Time borrowing in a two-phase latch pipeline

PROBLEM

A low-voltage pipeline has four logic stages in a row, separated by level-sensitive latches numbered 0 to 4. Stage k lies between latch k−1 and latch k and is allotted half a clock period. Even-numbered latches are driven by phase φ1, odd-numbered ones by phase φ2. Both phases have the period T = 20 ns and the same shape, and φ2 is φ1 delayed by T/2. Between the falling edge of either phase and the next rising edge of the other lies the non-overlap time t_no.

The pipeline is a model system at a fixed supply voltage. Its timing parameters are assumed:

  non-overlap time   t_no = 0.8 ns
  setup time         t_su = 3.0 ns
  clock skew budget  t_sk = 0.6 ns
  latch delay        t_d = 1.2 ns

The largest logic delays of the four stages are assumed too:

  L₁ = 12.4 ns
  L₂ = 7.0 ns
  L₃ = 10.2 ns
  L₄ = 5.0 ns

The data are stable at latch 0 before it opens. They must reach latch 4 no later than its scheduled opening, so that the pipeline hands no delay on to whatever follows.

(a) By how much can a stage overrun its half period at most?
(b) How much logic delay does that allow in a stage that starts on time, and how much is then left for the next stage if that one must finish on time?
(c) Does the pipeline work at the given period?
(d) What is its shortest clock period, and what would it be without borrowing?
(e) The latches are replaced by ones with an assumed setup time of 6.0 ns and otherwise equal timing. What is the shortest period now?

CONVENTIONS

Latch. A latch is transparent while its phase is high and holds its value while the phase is low. Its output is valid a time t_d after the later of two events: the opening (rising) edge and the arrival of the data. The same t_d applies to both cases. The data must be stable at the input for at least t_su before the closing (falling) edge.

Skew. Each clock edge at each latch may deviate from the ideal schedule by up to t_sk/2 in either direction, independently of the other edges. The spacing of two edges can therefore be shorter than ideal by up to t_sk.

Time axis. Time zero is the latest possible opening of latch 0, which is t_sk/2 after its ideal opening. On this axis latch k opens no later than k·T/2. This instant is called its scheduled opening.

Borrowing. If the data reach latch k at time A_k, the borrowed time is

  b_k = max(0, A_k − k·T/2).

It is the part of the next stage's half period that stage k has used up.

Short paths. They are taken to satisfy the hold condition, so that new data never disturb a value which a latch is still capturing.

SOLUTION

(a) The borrowing limit

Each phase is high for T/2 − t_no. This follows from the schedule: φ1 rises, falls after its high time, and φ2 rises t_no later, which must be T/2 after the rise of φ1.

Latch k therefore closes, ideally, T/2 − t_no after its ideal opening. On the time axis chosen here, ideal edges lie t_sk/2 before the scheduled ones, and the closing edge may come another t_sk/2 early. The earliest closing is thus at

  k·T/2 + T/2 − t_no − t_sk.

The data must be there t_su earlier:

  A_k ≤ k·T/2 + T/2 − t_no − t_sk − t_su.

Subtracting the scheduled opening k·T/2 gives the largest borrowed time:

  b_max = T/2 − t_no − t_su − t_sk.

This holds if the right side is not negative. If it is negative, the data must arrive before the scheduled opening and nothing can be borrowed.

With the numbers of the problem,

  b_max = 10.0 ns − 0.8 ns − 3.0 ns − 0.6 ns = 5.6 ns.

The setup time enters with its full value, because the data have to beat the closing edge and not the opening edge.

(b) The longest stage and its successor

A stage that starts on time has its data leaving the first latch at t_d after the scheduled opening. After the logic delay L they arrive at t_d + L. The latest permitted arrival is T/2 + b_max, so

  L_max = T/2 + b_max − t_d
        = 10.0 ns + 5.6 ns − 1.2 ns
        = 14.4 ns.

The next stage starts late by b_max. To finish on time it must fit its latch delay and its logic into T/2 − b_max:

  L_next = T/2 − b_max − t_d
         = 10.0 ns − 5.6 ns − 1.2 ns
         = 3.2 ns.

The sum of the two is

  L_max + L_next = T − 2t_d = 17.6 ns.

The borrowed time has cancelled. Borrowing moves time from one stage to its neighbour, and the total for the pair stays the same.

(c) The pipeline at the given period

Let D_k = t_d + L_k be the delay of stage k including the latch that feeds it:

  D₁ = 13.6 ns
  D₂ = 8.2 ns
  D₃ = 11.4 ns
  D₄ = 6.2 ns

The data leave latch k−1 at t_d after the later of its opening and their arrival. A later opening can only delay them, so the scheduled (latest) openings give the worst case:

  A_k = D_k + max((k−1)·T/2, A_(k−1)).

The maximum equals (k−1)·T/2 + b_(k−1). Subtracting k·T/2 from both sides turns the arrival times into a running account of borrowed time:

  b_k = max(0, b_(k−1) + D_k − T/2), with b₀ = 0.

A stage longer than T/2 adds to the debt, and a shorter one pays it back. The debt cannot fall below zero, because data that arrive early wait for the latch to open.

With T/2 = 10.0 ns:

  latch 1: b₁ = 13.6 ns − 10.0 ns = 3.6 ns
  latch 2: b₂ = 3.6 ns + 8.2 ns − 10.0 ns = 1.8 ns
  latch 3: b₃ = 1.8 ns + 11.4 ns − 10.0 ns = 3.2 ns
  latch 4: 3.2 ns + 6.2 ns − 10.0 ns = -0.6 ns, which is negative, so b₄ = 0

The largest debt is b₁ = 3.6 ns, below the limit b_max = 5.6 ns. Latches 1 to 3 meet their setup condition, and latch 4 receives its data before its scheduled opening. The pipeline works, although stages 1 and 3 are both longer than half a period.

(d) The shortest period

Data never leave a latch before they have arrived, so they need at least D₁ + D₂ + D₃ + D₄ to get from the opening of latch 0 to latch 4. They must be there by 4·T/2 = 2T. Hence

  T ≥ (D₁ + D₂ + D₃ + D₄)/2 = 39.4 ns / 2 = 19.70 ns.

This bound is necessary. Whether it can be reached depends on the setup conditions, which are checked with the account of part (c) at this period, where T/2 = 9.85 ns:

  b₁ = 3.75 ns
  b₂ = 2.10 ns
  b₃ = 3.65 ns
  b₄ = 0

The limit has shrunk along with the half period:

  b_max = 9.85 ns − 0.8 ns − 3.0 ns − 0.6 ns = 5.45 ns.

All debts lie below it, so the bound is reached and T_min = 19.70 ns.

Without borrowing, every stage would have to fit into its own half period. The longest one, stage 1, would then set the clock:

  T = 2D₁ = 2 × 13.6 ns = 27.2 ns.

Borrowing shortens the period by 7.5 ns. It replaces the longest stage delay by the mean stage delay in the condition on T/2.

(e) Latches with a larger setup time

At the period found in (d), the new latches would leave a limit of

  b_max = 9.85 ns − 0.8 ns − 6.0 ns − 0.6 ns = 2.45 ns,

but stage 1 needs 3.75 ns. The clock has to be slower.

Stage 1 starts at time zero and delivers its data at D₁. The limit from part (a) for k = 1 demands D₁ ≤ T − t_no − t_su − t_sk, so

  T ≥ D₁ + t_no + t_su + t_sk
    = 13.6 ns + 0.8 ns + 6.0 ns + 0.6 ns
    = 21.0 ns.

The other latches are checked at this period, with T/2 = 10.50 ns and b_max = 3.10 ns:

  b₁ = 3.10 ns, equal to the limit
  b₂ = 0.80 ns
  b₃ = 1.70 ns
  b₄ = 0

All conditions are met, so the shortest period is now 21.0 ns.

The changeover between the two regimes follows from setting the bound of stage 1 equal to T_min:

  t_su* = T_min − D₁ − t_no − t_sk
        = 19.70 ns − 13.6 ns − 0.8 ns − 0.6 ns
        = 4.70 ns.

Up to this setup time the pipeline runs at T_min, and the total delay sets the clock. The new latches exceed t_su* by 1.30 ns, and the period has grown by the same amount, 1.30 ns.

The changeover from the bound of the total delay to the bound of stage 1 appears as a kink when the shortest period is plotted against the setup time, with the stage delays D₁ to D₄, t_no = 0.8 ns and t_sk = 0.6 ns held fixed. Left of t_su* the period stays at 19.70 ns, and right of it every addition to the setup time lengthens the period by the same amount.

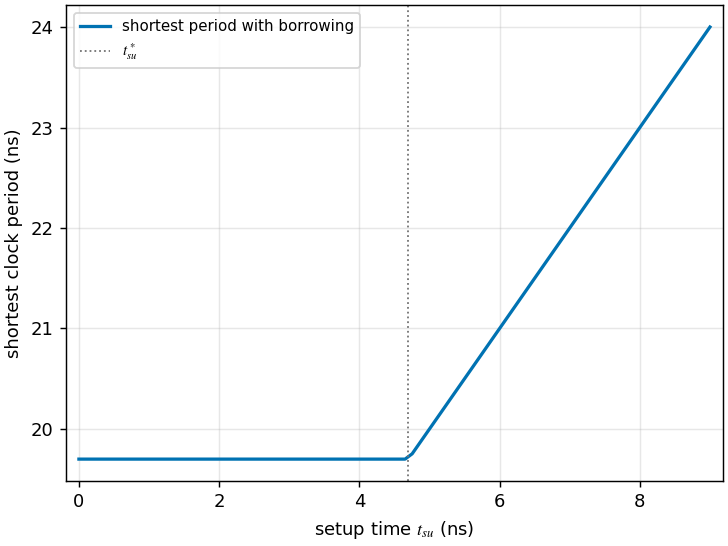

RESULTS

  (a) b_max = T/2 − t_no − t_su − t_sk = 5.6 ns
  (b) L_max = 14.4 ns, then L_next = 3.2 ns
  (c) The pipeline works; its largest debt is 3.6 ns.
  (d) T_min = 19.70 ns with borrowing, 27.2 ns without
  (e) 21.0 ns, set by the setup condition at latch 1

These values belong to the model pipeline with its assumed delays.